Dear colleague,

Here is the hydrogen-donor estimate for your rutile anneal, set out as a problem with its solution.

PROBLEM

Rutile TiO₂ is in equilibrium with ideal H₂ gas at T = 900 K and p = 20000 Pa. Dissolved hydrogen is present as interstitial protons H⁺, and its electrons are in a parabolic conduction band. Protons and electrons dominate charge neutrality.

Find (a) the electron density n and (b) the H₂ pressure that halves it at the same temperature.

Data:
• Lattice constants a = 4.59308 Å and c = 2.95889 Å (compiled values at 295 K, Burdett 1987), kept unchanged at T in this model.
• Assumed proton sites per unit cell: ν = 4.
• Assumed density-of-states mass: m* = 10 mₑ.
• Assumed standard free energy of H₂ → 2H⁺ + 2e⁻ at T: ΔG° = 2.4 eV per molecule. The reference states are p° = 100000 Pa for the gas and, extrapolated from the dilute limit, [H⁺] = N_H and n = N_c.

Here N_H is the density of proton sites and N_c the effective density of states of the band.

SOLUTION

1. Mass action. For dilute protons and nondegenerate electrons the chemical potentials are

μ(H⁺) = g_H + kT ln([H⁺]/N_H)
μ(e⁻) = E_c + kT ln(n/N_c)
μ(H₂) = μ° + kT ln(p/p°)

with g_H the standard free energy of a proton on a site and E_c the band edge. Equilibrium requires 2μ(H⁺) + 2μ(e⁻) = μ(H₂). With ΔG° = 2g_H + 2E_c − μ°, this becomes

[H⁺]² n² / p = K, where K = (N_H N_c)² exp(−ΔG°/kT) / p°.

2. Neutrality. Setting [H⁺] = n turns the left side into n⁴/p, so

n = [H⁺] = (K p)^(1/4).

3. Densities. The tetragonal cell has volume a²c, which gives

N_H = ν/(a²c) = 6.41 × 10²² cm⁻³
N_c = 2(2π m* kT/h²)^(3/2) = 4.12 × 10²¹ cm⁻³

4. Equilibrium constant. With kT = 0.0776 eV,

K = 2.54 × 10⁷⁰ cm⁻¹² Pa⁻¹.

5. Answer to (a).

K p = 5.08 × 10⁷⁴ cm⁻¹²
n = [H⁺] = (K p)^(1/4) = 4.75 × 10¹⁸ cm⁻³

This is the density of the model, since it rests on the assumed ν, m* and ΔG°.

6. Answer to (b). At fixed T, K is fixed and n ∝ p^(1/4). Halving n therefore requires a pressure lower by 2⁴ = 16:

p/16 = 1250 Pa, where n = 2.37 × 10¹⁸ cm⁻³.

The electron density rises with H₂ pressure along a straight line of slope 1/4 on logarithmic axes, so even a large change in pressure moves n only modestly. The plot shows n = (K p)^(1/4) at T = 900 K, with ν, m* and ΔG° held at their assumed values. The vertical lines mark the pressures of (a) and (b), and the curve at the lower one is at half its height at the other.

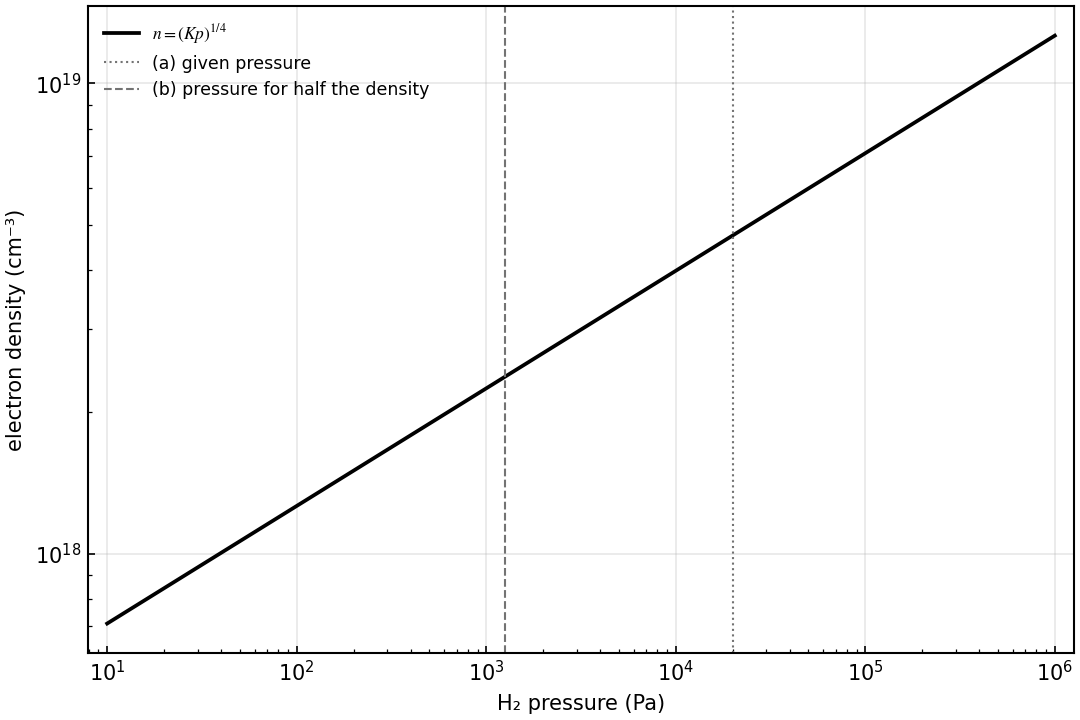

7. Check of the dilute forms. The result gives n/N_c = 0.0012 and [H⁺]/N_H = 7.4 × 10⁻⁵. I also solved the same equilibrium numerically with Fermi–Dirac electrons and at most one proton per site. The density then differs from the answer to (a) by a fraction 2.4 × 10⁻⁴, so the dilute forms are consistent with the data of this problem.